Wafer miscut from azimuthal X-ray peak shifts

The miscut of a wafer is the angle α between its surface normal and the normal of the lattice planes that nominally form the surface. It has a size and a direction, so two numbers must be found. Both follow from the rocking angles at which one reflection appears at four azimuths of the wafer.

1. Premises and conventions

(a) The incident beam is parallel and monochromatic, with wavelength λ. Refraction at the surface is left out, so the beam has the same direction inside and outside the crystal.

(b) The wafer is flat, and its lattice planes have one orientation over the region that the beam meets. Their spacing is d.

(c) The wafer turns about an axis that coincides with its outward surface normal s. The rocking axis is perpendicular to both s and the incident beam.

(d) The rocking angle ω is the angle between the incident beam and the surface, with 0 < ω < π/2. A peak is recorded at the value of ω that fulfils the Bragg condition. The detector window is wide enough to receive the diffracted beam at every azimuth.

(e) The Bragg angle θ_B satisfies α < θ_B < π/2 − α, with 0 < α < π/2.

Azimuths are marked on the wafer and increase counterclockwise when the wafer is viewed from outside, against s. The setting φ is the wafer azimuth that faces the X-ray source. The outward normal n of the lattice planes leans from s toward the wafer azimuth φ0. Angles in formulas are in radians.

2. The Bragg condition for a tilted plane

Let k be the incident wave vector, with length 2π/λ, and let G = (2π/d) n be the reciprocal lattice vector of the reflection. The diffracted wave vector is k + G. Elastic scattering requires |k + G| = |k|, hence

2 k·G + G² = 0.

Let u be the unit vector pointing from the wafer toward the source, so that k = −(2π/λ) u. Substitution and division by 2(2π/λ)(2π/d) give

u·n = λ/(2d) = sin θ_B.   (1)

Choose laboratory axes with z along s and x along the projection of u on the surface. Then

u = (cos ω, 0, sin ω).

The wafer azimuth φ lies along x, so the azimuth φ0 lies at the angle φ0 − φ from x. Therefore

n = (sin α cos(φ0 − φ), sin α sin(φ0 − φ), cos α).

With ψ = φ − φ0 and the evenness of the cosine, equation (1) becomes

sin θ_B = sin ω cos α + cos ω sin α cos ψ.   (2)

3. Solving for the peak position

The right side of (2) is a sum of a sine and a cosine of ω. Define A > 0 and δ by

A cos δ = cos α,  A sin δ = sin α cos ψ.   (3)

Squaring and adding, then dividing, gives

A² = cos²α + sin²α cos²ψ = 1 − sin²α sin²ψ,
tan δ = tan α cos ψ.   (4)

Because cos α > 0, δ lies between −π/2 and π/2 and equals arctan(tan α cos ψ). The addition theorem turns (2) into

A sin(ω + δ) = sin θ_B.   (5)

From (3), A ≥ cos α. Premise (e) gives sin θ_B < cos α, so sin θ_B/A < 1 and the angle

M = arcsin(sin θ_B/A)   (6)

exists between 0 and π/2. Equation (5) then allows ω + δ = M or ω + δ = π − M.

The second choice is excluded. It would need ω = π − M − δ < π/2, or M > π/2 − δ. For δ ≤ 0 this contradicts M < π/2. For δ > 0 it implies sin M > cos δ, and multiplication by A gives sin θ_B > cos α, which contradicts premise (e).

The first choice lies in the permitted range. If δ > 0, then M > δ is equivalent to sin θ_B > sin α cos ψ, which holds because θ_B > α. If δ ≤ 0, then M − δ > 0 at once. The upper limit M − δ < π/2 is immediate for δ ≥ 0. For δ < 0 it is equivalent to sin M < cos δ, and hence to sin θ_B < cos α. Thus

ω(φ) = arcsin(sin θ_B/A) − arctan(tan α cos(φ − φ0)).   (7)

The diffracted beam also leaves through the front surface. Its direction makes the angle π/2 − θ_B with n, and n makes the angle α with s. Its angle with s is therefore at most π/2 − θ_B + α, which is less than π/2.

4. What a pair of opposite azimuths gives

Turning the wafer by π changes the sign of cos ψ and leaves sin²ψ unchanged. By (4), A and M stay the same and δ changes sign. The two peak positions are

ω(φ) = M − δ,  ω(φ + π) = M + δ.

Define the half difference and the mean of the pair:

D(φ) = [ω(φ + π) − ω(φ)]/2 = arctan(tan α cos(φ − φ0)),   (8)
M(φ) = [ω(φ + π) + ω(φ)]/2 = arcsin(sin θ_B/A).   (9)

Equation (8) holds throughout the range of premise (e); no expansion in α has been used. It contains neither λ nor d. A constant zero error c, which replaces each reading ω by ω + c, also cancels from D. It does not cancel from the mean.

One pair gives one component, tan α cos(φ − φ0). Different combinations of α and φ0 can share that component, so a second direction is needed.

5. The full miscut from two orthogonal pairs

Take the first pair at φ = 0 and π, and the second at φ = π/2 and 3π/2. Write D₁ = D(0) and D₂ = D(π/2). Since cos(π/2 − φ0) = sin φ0, equation (8) gives

tan D₁ = tan α cos φ0,
tan D₂ = tan α sin φ0.   (10)

Squaring and adding yields the size of the miscut:

tan α = √(tan²D₁ + tan²D₂).   (11)

Its direction follows from

cos φ0 = tan D₁/tan α,  sin φ0 = tan D₂/tan α.   (12)

The two signs in (12) fix the quadrant of φ0. This is the azimuth toward which the plane normal leans from the surface normal. Viewed from the lattice, the surface normal leans the opposite way: the component of s perpendicular to n is s − n cos α, and its projection on the surface points toward φ0 + π.

The means provide a check. Equation (3) gives A = cos α/cos D for either pair, and (9) then gives

sin θ_B = cos α sin M/cos D.   (13)

If the zero error vanishes, both pairs must return the same θ_B, although their means M₁ and M₂ can differ.

6. The small-angle form

For α → 0 at fixed θ_B, equation (4) gives 1/A = 1 + ½α² sin²ψ + O(α⁴) and δ = α cos ψ + O(α³). The derivative of arcsin v at v = sin θ_B is 1/cos θ_B. Expanding (7) therefore gives

ω = θ_B − α cos ψ + ½α² tan θ_B sin²ψ + O(α³).   (14)

The first-order term changes sign on a half turn and gives the half difference. The second-order term is the same at opposite azimuths and shifts their mean.

To lowest order, (10) becomes D₁ = α cos φ0 and D₂ = α sin φ0. This suggests the estimate

α_s = √(D₁² + D₂²).

Its leading error follows from arctan²v = v² − (2/3)v⁴ + O(v⁶). With T = tan α,

α_s² = T² − (2/3)T⁴(cos⁴φ0 + sin⁴φ0) + O(T⁶),
α² = T² − (2/3)T⁴ + O(T⁶).

Because 1 − cos⁴φ0 − sin⁴φ0 = 2 sin²φ0 cos²φ0 = ½ sin²(2φ0),

α_s² − α² = (1/3)α⁴ sin²(2φ0) + O(α⁶).

Division by α_s + α = 2α + O(α³) gives

α_s − α = (1/6)α³ sin²(2φ0) + O(α⁵).   (15)

The leading error vanishes when the lean lies along one of the two measuring directions. It is largest midway between them.

7. Uncertainty of the result

Let the four readings have independent errors with the same standard uncertainty u. Each half difference then has variance (u² + u²)/4 = u²/2, and the errors of D₁ and D₂ are independent because the pairs share no reading.

Write t₁ = tan D₁, t₂ = tan D₂ and T = tan α. Differentiation of T² = t₁² + t₂², with dtᵢ = (1 + tᵢ²)dDᵢ and dT = (1 + T²)dα, gives

dα = [t₁(1 + t₁²)dD₁ + t₂(1 + t₂²)dD₂]/[T(1 + T²)].

Differentiation of tan φ0 = t₂/t₁ gives

dφ0 = [t₁(1 + t₂²)dD₂ − t₂(1 + t₁²)dD₁]/T².

The latter remains regular at t₁ = 0, where it also follows from (12). Linear propagation of the independent errors gives

u(α) = (u/√2) √[t₁²(1 + t₁²)² + t₂²(1 + t₂²)²]/[T(1 + T²)],   (16)
u(φ0) = (u/√2) √[t₁²(1 + t₂²)² + t₂²(1 + t₁²)²]/T².   (17)

As α → 0, u(α) tends to u/√2. In the same limit, with the errors still small enough for linear propagation, u(φ0) approaches u/(√2 α). The direction becomes less certain as the miscut decreases.

8. The path of the diffracted beam

The unit vector along the diffracted beam is −u + 2n sin θ_B. Since u has no y component, the y component of this vector is −2 sin θ_B sin α sin ψ. The beam thus leaves the plane of incidence by an angle χ with

sin χ = 2 sin θ_B sin α |sin ψ|.   (18)

The largest value over a full turn occurs at ψ = ±π/2. The detector window must reach at least this far to either side of the plane of incidence.

9. Numerical illustration: an off-cut (111) wafer

A model (111) wafer for epitaxy is ordered with a miscut of 4°. The 111 reflection is recorded at four azimuths counted from an edge mark. The given peak positions are:

φ = 0:     ω = 10.909°
φ = π/2:   ω = 11.910°
φ = π:     ω = 17.515°
φ = 3π/2:  ω = 16.538°

The zero error of ω is assumed to vanish, and each reading has an assumed standard uncertainty of 0.002°.

The half differences are

D₁ = (17.515° − 10.909°)/2 = 3.303°,
D₂ = (16.538° − 11.910°)/2 = 2.314°.

Their tangents are t₁ = 0.057712 and t₂ = 0.040409. Equation (11) gives tan α = 0.070453, hence

α = 4.030°.

Both tangents are positive, so φ0 lies in the first quadrant. Equation (12) gives

φ0 = 35.00°.

Equations (16) and (17) give standard uncertainties of 0.0014° for α and 0.020° for φ0.

The means of the pairs are M₁ = 14.212° and M₂ = 14.224°. They differ by more than the uncertainty of a single reading. Equation (13) removes the effect of the tilt and gives θ_B = 14.2002° from the first pair and 14.1999° from the second. These values differ by less than the uncertainty of a single reading, so the four peaks are consistent with one Bragg angle and one tilt. The average Bragg angle also fulfils premise (e).

The peak position ω from equation (7) is plotted against the azimuth φ together with the four readings, with α = 4.030°, φ0 = 35.00° and the average Bragg angle θ_B = 14.200° held fixed. The readings lie on the curve, which has its minimum at φ0, where the plane normal leans toward the source.

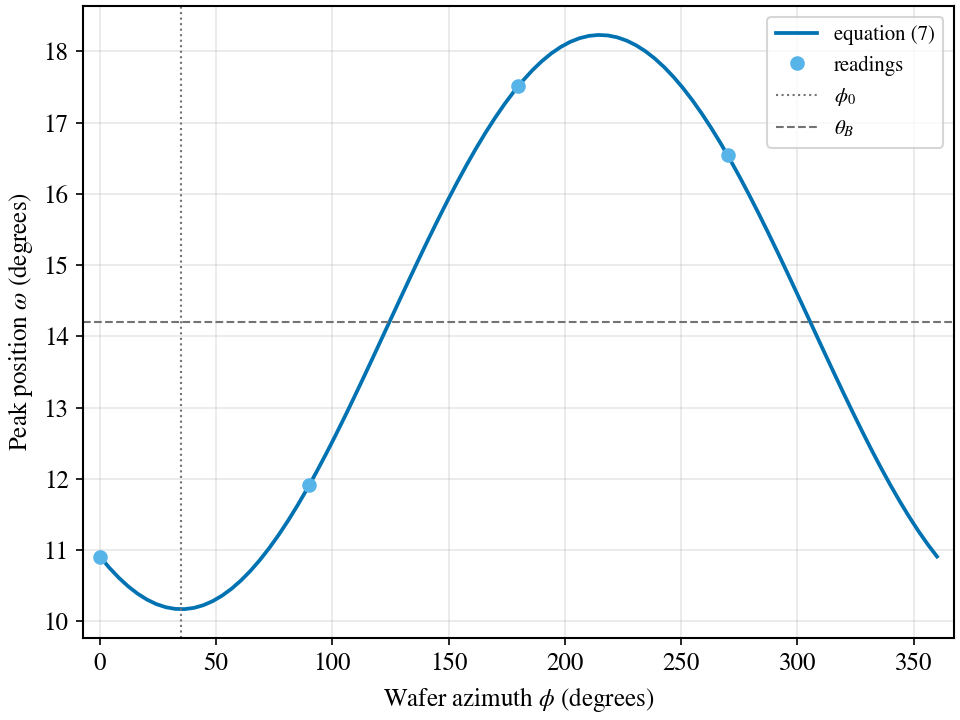

The small-angle estimate is α_s = 4.0329°. It exceeds the value from (11) by 0.0029°, which is more than u(α). Equation (11) is therefore used for the result. By (18), the detector window must reach at least 1.98° to either side of the plane of incidence to receive the beam throughout a full turn.

The plane normal of this model wafer leans by 4.030° from the surface normal toward the azimuth 35.00° from the edge mark. The miscut is 0.030° larger than ordered.